# How long should one run be?

Push on the A atoms of a crystal and they drift; the flux per unit force is the coefficient $L_{AA}$. It can be obtained without any push, from equilibrium runs of length $t$: square the net displacement of all A atoms along one axis, average over runs and divide by $2t$. The ratio reaches its limit, proportional to $L_{AA}$, only for long runs.

The model here is a periodic $3\times3$ square lattice with 4 A atoms, 3 B atoms and 2 vacancies. Its offsets at two run lengths were calculated by enumerating all configurations. The scatter is an estimate for independent runs with Gaussian displacements, an assumption least secure for short runs. A fixed total time $T$ is divided into $T/t$ runs; all times are in inverse A hop frequencies.

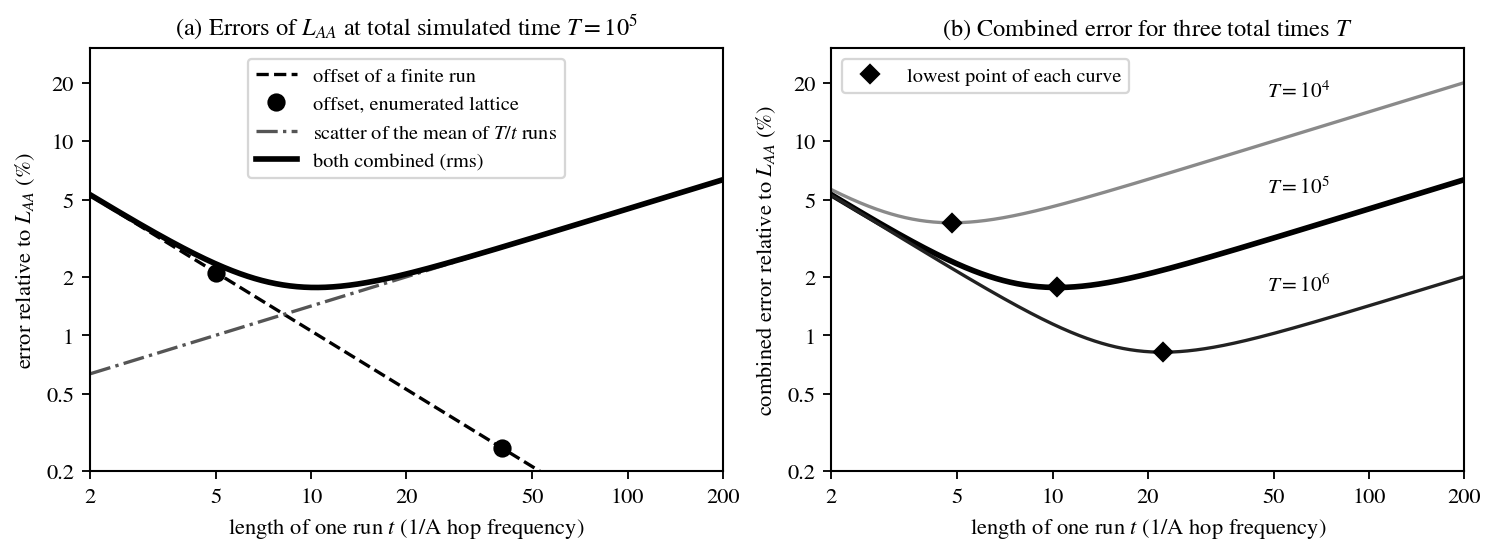

**1. In panel (b), what does a hundredfold increase in $T$ buy at each end of the time axis?**

At the right edge, the top and bottom curves are a factor of ten apart. This is $\sqrt{100}$, the usual reward for averaging over more independent runs. At the left edge the curves almost meet, so the extra work buys next to nothing.

Short runs share an error that averaging cannot remove. Successive hops are correlated, and this memory lowers $L_{AA}$. Each run starts its count afresh and misses part of that reduction. Once a run outlasts the memory, the missed amount is fixed, so its share of the result falls as $1/t$.

**2. Go straight down from the minimum of the thick curve in panel (a). Which error is larger there, and by what factor?**

The dash-dotted scatter lies above the dashed offset. To find the factor, write the offset as $b/t$, with $b$ a constant. The squared relative error is

$$e^2=\frac{b^2}{t^2}+\frac{2t}{T}.$$

Setting its derivative to zero gives $b^2/t^2=t/T$. The squared scatter is therefore twice the squared offset, and the factor is $\sqrt2$. Check it on the two thin lines.

The optimum is not where they cross. At the crossing the squared offset still falls as $t^{-2}$, while the squared scatter rises only as $t$, so a somewhat longer run pays.

**3. You want an error of 0.4%. What $T$ and $t$ do the diamonds in panel (b) suggest?**

The condition from question 2 gives

$$t_{\text{best}}=(b^2T)^{1/3},\qquad e_{\text{best}}=\frac{\sqrt3\,b}{t_{\text{best}}}.$$

The diamonds must therefore lie on a straight line parallel to the dashed line in panel (a). Along it, halving the error means doubling the run length, and that requires eight times the total time.

Start from the lowest diamond, whose error is about twice the target. Double the run length you read there, to roughly 45, and raise $T$ from $10^6$ to $8\times10^6$. The number of runs grows only fourfold; the other factor of two goes into making each run longer.

With the best run length, the error thus falls as $T^{-1/3}$, more slowly than the familiar $T^{-1/2}$. Part of every increase in computing time is spent on reducing the offset.

**4. The same runs also give $L_{BB}$, the corresponding coefficient for B. Its offset at $t=5$ is 1.3%. What run length suits B at $T=10^5$, and what error results?**

First, does B need a new scatter line? No. For a Gaussian displacement, the relative scatter of its square is the same whatever its variance. B atoms hop less often, but in this estimate that leaves the dash-dotted line where it is.

Only $b$ changes. Compare 1.3% with the left-hand dot in panel (a): the ratio is about 0.6. From question 3, the best run length scales as $b^{2/3}$ and the lowest error as $b^{1/3}$. The factors are

$$0.6^{2/3}\approx0.7,\qquad 0.6^{1/3}\approx0.8.$$

Apply them to the middle diamond in panel (b). B is best served by runs of about 7, with an error near 1.5%.

The slower species thus calls for the shorter runs. What sets the best length is the size of the memory offset relative to the coefficient, and here that is smaller for B.